# Bar or ring for the field sensor

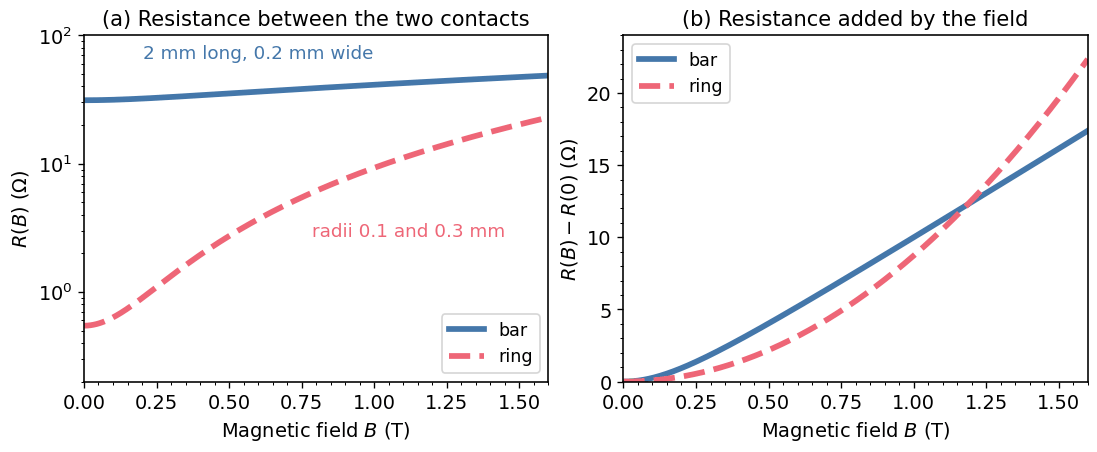

Hi Leilani,

For following small field changes around 1 T, take the ring. For the same job below about 0.7 T, take the bar. Both assume the same fixed current through either device, with the voltage read across its two contacts.

What counts for you is the steepness in panel (b). Between 0.75 and 1.25 T the dashed curve climbs from about 5 to 13.5 Ω, or 17 Ω/T. The solid one goes from about 7 to 13 Ω, or 12 Ω/T. At 1 mA, a change of 1 mT therefore gives you 17 µV from the ring and 12 µV from the bar, although the bar's curve is still the higher one at 1 T.

The changeover sits where the vertical gap between the curves, left of their crossing, is widest: there the two slopes are equal. The crossing itself matters if you only want to tell "field on" from "field off". Read its field off the panel: below it the bar gives the larger voltage step, above it the ring.

The bar has one more advantage. From about 0.5 T upwards its line is nearly straight, so one calibration factor almost serves the whole range. The ring's response grows as $B^2$, and its sensitivity changes with the working field.

Two things before you order:

- The curves are calculated for an InSb-like film, 5 µm thick, in which all electrons have the same mobility. In real InSb they don't, and that changes both devices. It could add several ohms to the bar at 0.5 T, as much as its whole rise drawn there, and double the ring's small rise at 0.1 T. Please measure a test bar and a test ring over your field range before you rely on the slopes or either changeover field.
- Look at where the ring starts in panel (a). Ordinary leads can rival that resistance, so use separate wires for current and voltage.

Best,
Tomasz